Desorption prefactors for mobile and immobile adsorbates

A molecule of mass m is bound to a surface of area A at temperature T. We write its first-order desorption rate constant as

r = ν exp(−E₀/kT),   (1)

where k is Boltzmann's constant and E₀ is the energy from the adsorbed ground level to the ground level of the free molecule at rest. Equation (1) defines the prefactor ν. Each partition function is measured from the ground level of its own state, so zero-point energies are contained in E₀. The premises are:

(a) The adsorbed molecules are dilute, independent and in thermal equilibrium, with E₀ ≫ kT. The solid is a heat bath whose own partition function is unchanged by adsorption.

(b) The potential rises to its gas value without a barrier, and every molecule that arrives from the gas sticks.

(c) The molecule is nonlinear, and its translation and rotation in the gas are classical. Its internal vibrations are the same in the bound and free states and cancel from all ratios.

Problem 1. The two-dimensional gas as transition state

Place a dividing plane parallel to the surface, far enough out that the molecule no longer feels the solid. Find ν from the equilibrium flux through this plane.

Solution. Let z be the normal coordinate and p its momentum. Let q_ads be the partition function of the bound molecule, and q‡ that of a molecule on the plane with z and p left out. With h Planck's constant, the number of molecules in dz dp at the plane, per adsorbed molecule, is

(q‡/q_ads) exp(−E₀/kT) exp(−p²/2mkT) dz dp/h.

By (b) and time reversal, every outgoing molecule comes from the adsorbed state, so the outward flux is the desorption rate. We replace dz by the velocity p/m and integrate over p > 0:

∫₀^∞ (p/m) exp(−p²/2mkT) dp/h = kT/h.

Comparison with (1) gives

ν = (kT/h) q‡/q_ads.   (2)

On the plane the molecule translates in two dimensions and rotates freely. Each lateral momentum contributes a Gaussian integral equal to 1/Λ, where Λ = h/(2πmkT)^(1/2), and the position contributes A. Each angular momentum about a principal axis, with moment of inertia Iᵢ (i = A, B, C), contributes (2πIᵢkT)^(1/2)/h. The Euler angles span a volume 8π², which is divided by the symmetry number σ. Hence

q‡ = (A/Λ²) q_rot,   q_rot = (8π²/σ)(2πkT/h²)^(3/2) (I_A I_B I_C)^(1/2).   (3)

Problem 2. The mobile adsorbate

The adsorbed molecule translates freely along the surface, rotates as in the gas, and vibrates harmonically along z with frequency f_z. Find ν and its limits for a stiff and a soft normal mode.

Solution. A harmonic mode of frequency f, counted from its ground level, has the partition function

q(f) = Σⱼ exp(−ju) = 1/(1 − exp(−u)),   u = hf/kT,   (4)

where j = 0, 1, 2, … Thus q_ads = (A/Λ²) q_rot q(f_z). Translation and rotation cancel in (2), leaving

ν_mob = (kT/h)[1 − exp(−hf_z/kT)].   (5)

For a stiff mode, hf_z ≫ kT, the prefactor tends to kT/h. For a soft mode, hf_z ≪ kT, it tends to f_z, the frequency with which the molecule swings outward. Since 1 − exp(−u) is smaller than both 1 and u, ν_mob lies below both kT/h and f_z.

Problem 3. The immobile adsorbate

The molecule now sits on one of M equivalent sites, each of area A_site = A/M, in one of g distinguishable orientations of equal energy. Its three translations have become harmonic vibrations with frequencies f_x, f_y, f_z. Its three rotations have become harmonic librations about the principal axes, with frequencies f_A, f_B, f_C. Find ν, an upper bound on it, and its classical limit.

Solution. Summing over sites and orientations gives q_ads = M g q_vib, where q_vib is the product of six factors (4). Equations (2) and (3) give the prefactor of the localized molecule,

ν_loc = (kT/h)(A_site/Λ²) q_rot/(g q_vib).   (6)

Each factor of q_vib exceeds 1, so ν_loc is bounded by the value it approaches when all six modes are stiff:

ν_max = (kT/h)(A_site/Λ²) q_rot/g.   (7)

When all six modes are soft, each contributes kT/hf. Define the thermal width of the vibration along x by

L_x = ∫ exp(−2π²mf_x²x²/kT) dx = [kT/(2πmf_x²)]^(1/2),

with the integral over all x, and L_y likewise. The angular width of a libration is δᵢ = [kT/(2πIᵢfᵢ²)]^(1/2). Then kT/hf_x = L_x/Λ and kT/hfᵢ = δᵢ(2πIᵢkT)^(1/2)/h. On substitution in (6), Planck's constant cancels:

ν_loc → f_z × [A_site/(L_x L_y)] × [8π²/(σg δ_A δ_B δ_C)].   (8)

The soft-mode result of Problem 2 is multiplied by two ratios. The first is the area gained on desorption, and the second is the gain in the range of orientations.

Problem 4. From mobile to immobile

Add to the adsorbate of Problem 2 the lateral potential

V = (W/2)[2 − cos(2πx/b) − cos(2πy/b)],

a square lattice with A_site = b² and hopping barrier W. Treat the lateral motion classically and count E₀ from the minima of V. Find ν and the condition for localization.

Solution. The potential multiplies q_ads by the average of exp(−V/kT) over a cell. With w = W/2kT, each direction contributes

(1/b) ∫₀^b exp[−w(1 − cos(2πx/b))] dx = exp(−w) I₀(w),

where I₀ is the modified Bessel function. Therefore

ν = ν_mob C(w),   C(w) = [exp(w)/I₀(w)]².   (9)

Because V ≥ 0, C rises steadily with w from C(0) = 1. For large w, I₀(w) approaches exp(w)/(2πw)^(1/2), so C approaches 2πw = πW/kT.

The curvature at a minimum is 2π²W/b². Equating it to m(2πf_∥)², with f_∥ = f_x = f_y, gives

W = 2mb²f_∥².   (10)

It follows that πW/kT = b²/(L_x L_y), which is the area ratio in (8). Translation is thus mobile for W ≪ kT and localized for W ≫ kT. The quotient C/(2πw) is the factor by which the full cosine potential corrects the classical harmonic result.

Problem 5. The Arrhenius prefactor

The tangent to a plot of ln r against 1/T defines an activation energy E_a = kT² d ln r/dT and a prefactor ν_Arr = r exp(E_a/kT). Relate them to E₀ and ν.

Solution. Put γ = d ln ν/d ln T. Equation (1) gives

E_a = E₀ + γkT,   ν_Arr = ν exp(γ).   (11)

From (4), d ln q/d ln T = u/(exp(u) − 1). In (6) the factors kT/h, 1/Λ² and q_rot together vary as T^(7/2). Hence

γ_mob = 1 − u_z/(exp(u_z) − 1),   γ_loc = 7/2 − Σᵢ uᵢ/(exp(uᵢ) − 1),   (12)

with the sum over the six modes. Each term of the sum lies between 0 and 1, so γ_loc runs from 7/2 for stiff modes to −5/2 for soft ones.

Problem 6. A model of n-butane and n-octane on MgO(100)

Represent each alkane by a rigid planar zigzag of n equal beads, with n = 4 and m = 58 amu for butane, and n = 8 and m = 114 amu for octane. Assume that successive beads advance by d = 0.125 nm along the chain and alternate between two lines s = 0.09 nm apart. Represent the surface by a square lattice with an assumed spacing b = 0.3 nm.

Assume that the localized chain lies flat, along either of two perpendicular directions and with either face up, so that g = 4. For both chains assume f_z = 2 THz, f_∥ = 1 THz and 2 THz for each libration. Find the prefactors of this model at T = 150 K.

Solution. Bead j = 0, …, n − 1 has the in-plane coordinates ξ = [j − (n − 1)/2]d and η = (−1)ʲ s/2. For even n the centre of mass is at the origin, and averaging over the beads gives

⟨ξ²⟩ = d²(n² − 1)/12,   ⟨η²⟩ = s²/4,   ⟨ξη⟩ = −ds/4.

The product of the two in-plane moments is m²(⟨ξ²⟩⟨η²⟩ − ⟨ξη⟩²), and the third moment of a planar body is their sum:

I_A I_B = m²d²s²(n² − 4)/48,   I_C = I_A + I_B = m[d²(n² − 1)/12 + s²/4].   (13)

The zigzag has a twofold axis normal to its plane, so σ = 2. Both chains share kT/h = 3.13 × 10¹² s⁻¹ and q_vib = 267. Equations (3), (5) to (7), (10) and (13) give the following values.

Quantity | butane model | octane model
A_site/Λ² | 257 | 505
q_rot | 4970 | 6.05 × 10⁴
W/kT | 8.37 | 16.5
ν_mob (s⁻¹) | 1.48 × 10¹² | 1.48 × 10¹²
ν_loc (s⁻¹) | 3.73 × 10¹⁵ | 8.93 × 10¹⁶
ν_max (s⁻¹) | 9.98 × 10¹⁷ | 2.39 × 10¹⁹

The smallest moment of inertia, I_A of butane, has the rotational temperature h²/(8π²I_A k) = 2.64 K. This is far below T, as (c) requires. The lateral barriers are several times kT, and the correction C/(2πw) of Problem 4 is 0.93 for butane and 0.97 for octane.

The mobile prefactor is the same for both chains and lies below kT/h. Localization raises it by more than three orders of magnitude: by a factor of 2530 for butane and 6.05 × 10⁴ for octane. With equal frequencies, (6) depends on the chain through m(I_A I_B I_C)^(1/2), which makes the octane value 23.9 times the butane value. For long chains with m ∝ n, (13) gives I_A I_B ∝ n⁴ and I_C ∝ n³, so ν_loc grows as n^(9/2).

Equation (12) gives γ_loc = −1.05. The Arrhenius prefactors of the localized chains are therefore 1.30 × 10¹⁵ s⁻¹ for butane and 3.12 × 10¹⁶ s⁻¹ for octane.

Finally, suppose that the rate constant of a localized chain is converted to a binding energy through (1) with ν_mob in place of ν_loc. The resulting E₀ is too low by kT ln(ν_loc/ν_mob), which is 0.101 eV for the butane model and 0.142 eV for the octane model.

Compared with the mobile prefactor, which stays below kT/h, the localized prefactors of both chains are larger by orders of magnitude at every temperature plotted, with f_z = 2 THz, f_∥ = 1 THz and the libration frequencies of 2 THz held fixed. While ν_mob rises slowly with T toward f_z, ν_loc passes through a broad maximum at γ_loc = 0 and then falls as the six modes become soft. The octane curve stays a factor of 23.9 above the butane curve throughout.

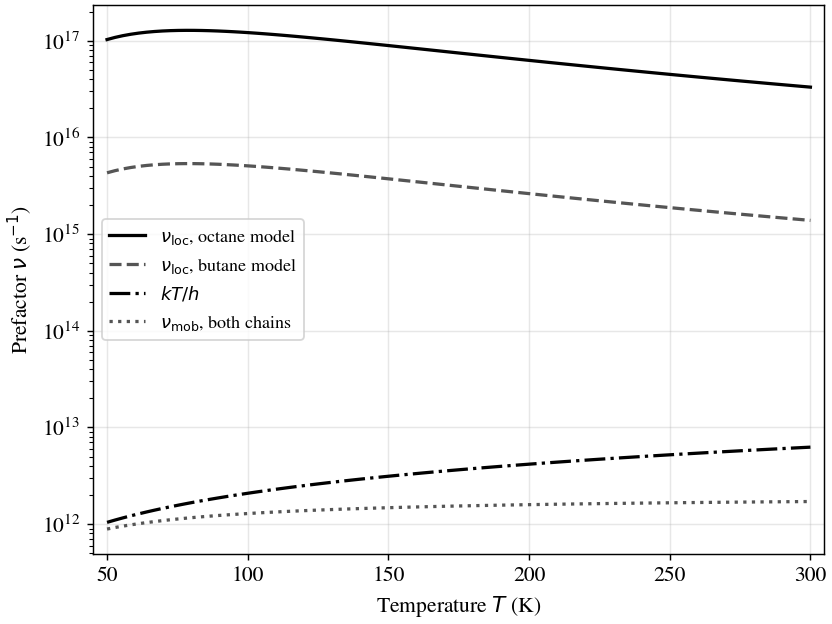

